# Wall taper when the floor slows with depth

**The statement and its premises.** A time-multiplexed etch alternates a passivation step with an etch step of fixed duration. Depth $z$ is measured downward from the silicon surface. The floor lies at depth $h$ and reaches $h=H$ after $N$ cycles. The recession $r(z)$ is the outward displacement of one wall, so a trench cut at width $w_0$ ends with width $w_0+2r(z)$. Three premises are made:

1. Each cycle cuts a vertical band of wall, without a scallop, at the same width $w_0$.
2. Through failure of the passivation, each band already formed loses the same lateral thickness $u$ in each later cycle.
3. The floor advances by the same distance $p$ in each cycle.

They give

$$r(z)=\frac{u(H-z)}{p},\qquad \theta=\arctan\frac{u}{p},$$

where the lean $\theta$ is measured from the vertical and is positive for a trench wider at the top. The comments below keep the first two premises and drop the third.

**At "each later cycle".** The band cut in cycle $j$ is exposed for $N-j$ later cycles and recedes by $u(N-j)$. Let $n(z)$ be the etch time needed to reach depth $z$, counted in etch steps, so that $n(H)=N$. The smooth profile

$$r(z)=u\,[N-n(z)] \tag{1}$$

passes through the lower edge of each band, where $n=j$. Within the band $n$ lies between $j-1$ and $j$, so the profile differs from the staircase by at most $u$. Recessions and angles below refer to this smooth profile.

**Where the constant advance enters.** Premise 3 is used once, to turn time into depth through $n=z/p$. Without it, define the advance per cycle at floor depth $h$ as $p(h)=dh/dn>0$. Equation (1) becomes

$$r(z)=u\int_z^H\frac{dh}{p(h)},\qquad \tan\theta(z)=-\frac{dr}{dz}=\frac{u}{p(z)}. \tag{2}$$

The arctangent rule survives locally, with the advance that the floor had when it passed $z$. The angle does not contain $H$: later cycles shift a piece of wall without rotating it. Since $p>0$, the trench remains wider at the top.

**A model for the slowing.** Let the etchant diffuse down the trench in a quasi-steady state, with a constant diffusivity $D$ unaffected by the widening. Its density is $c_0$ at the mouth and $c_f$ at the floor. The walls take no part in the etchant balance, and the floor consumes a flux $k_s c_f$, where $k_s$ is a reaction velocity. Equating supply and consumption gives

$$J=\frac{D(c_0-c_f)}{h}=k_s c_f \quad\Rightarrow\quad J=\frac{k_s c_0}{1+k_s h/D}.$$

Take the floor to move at a rate proportional to $J$ throughout each etch step. With initial advance $p_0$,

$$p(h)=\frac{p_0}{1+h/L},\qquad L=\frac{D}{k_s}. \tag{3}$$

The length $L$ is the depth at which the advance has halved. The loss $u$ stays as premise 2 prescribes, independent of the local etchant density.

**The first correction.** Insert (3) into (2) and write $\varepsilon=H/L$:

$$r(z)=\frac{u(H-z)}{p_0}\left[1+\frac{\varepsilon}{2}\left(1+\frac{z}{H}\right)\right],\qquad \tan\theta(z)=\frac{u}{p_0}\left(1+\varepsilon\,\frac{z}{H}\right). \tag{4}$$

Because $1/p$ is linear in $h$, the expansion in $\varepsilon$ ends at first order in this model. The straight wall returns as $L\to\infty$. The number of cycles is $N=(H/p_0)(1+\varepsilon/2)$, so the top recession $uN$ grows by the fraction $\varepsilon/2$. The slope is unchanged at the top and grows by the fraction $\varepsilon$ at the bottom.

**Which advance is meant.** The initial advance now differs from the mean advance $\bar p=H/N=p_0/(1+\varepsilon/2)$. In terms of the mean, (4) reads

$$r(z)=\frac{u(H-z)}{\bar p}+\frac{u}{\bar p}\,\frac{\varepsilon}{2+\varepsilon}\,\frac{z(H-z)}{H}. \tag{5}$$

The first term is the straight wall, which is the chord joining the two ends of the profile. The second is an outward bulge that vanishes at both ends and peaks at mid-depth with the value

$$b=uN\,\frac{\varepsilon}{8+4\varepsilon}. \tag{6}$$

Used with $\bar p$, the straight-wall formula therefore gives the correct top recession and the correct lean at mid-depth, but it underestimates the width between the ends.

**How large it is.** Take $H$ = 100 µm, $u$ = 2 nm and an advance of 500 nm per cycle. Assume $L$ = 200 µm, so that $\varepsilon$ = 0.50. The last two columns are results of the model with this assumed length, for the two readings of the stated advance.

| Quantity | Constant advance | Stated advance is $p_0$ | Stated advance is $\bar p$ |
|---|---|---|---|
| Initial advance (nm) | 500 | 500 | 625 |
| Final advance (nm) | 500 | 333 | 417 |
| Cycles | 200 | 250 | 200 |
| Recession at the top (nm) | 400 | 500 | 400 |
| Recession at mid-depth (nm) | 200 | 275 | 220 |
| Bulge $b$ (nm) | 0 | 25 | 20 |
| Lean at the top (degrees) | 0.229 | 0.229 | 0.183 |
| Lean at the bottom (degrees) | 0.229 | 0.344 | 0.275 |

If the stated advance is the initial one, each wall recedes an extra 100 nm at the top, a correction of 25 %. If it is the mean, the top is unchanged and the largest correction is the bulge of 20 nm. Both bulges exceed the bound $u$ on the difference between staircase and smooth profile.

The plot below shows the recession against $z/H$ for the three cases of the table, with $H$ = 100 µm, $u$ = 2 nm, a stated advance of 500 nm per cycle and, for the slowing floor, the assumed $L$ = 200 µm. If the stated advance is $p_0$, the profile starts parallel to the straight wall but 100 nm farther out, and steepens toward the floor. If it is $\bar p$, the profile shares both ends with the straight wall and bulges beyond it by 20 nm at mid-depth.

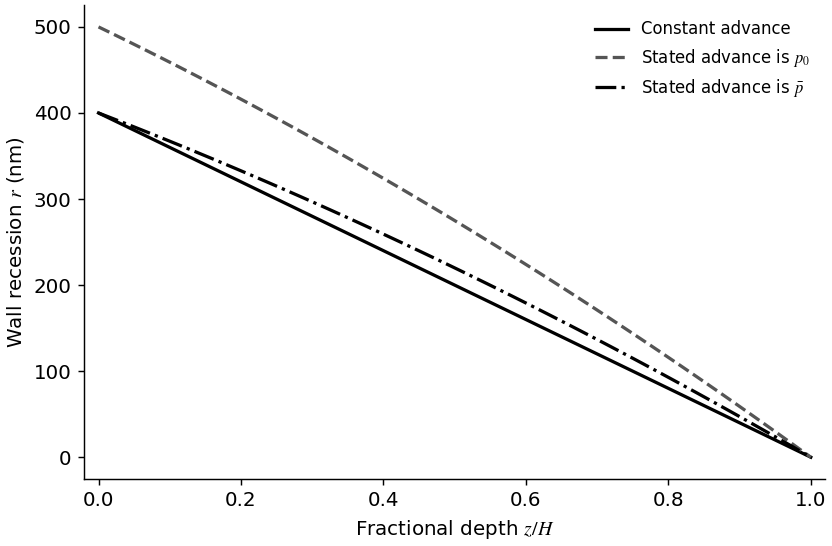

**Reading the profile backward.** Equation (4) gives $\tan\theta(H)/\tan\theta(0)=1+\varepsilon$. Under premises 1 and 2 and the law (3), the two end slopes and the depth thus determine $L$ without knowledge of $u$ or $p_0$.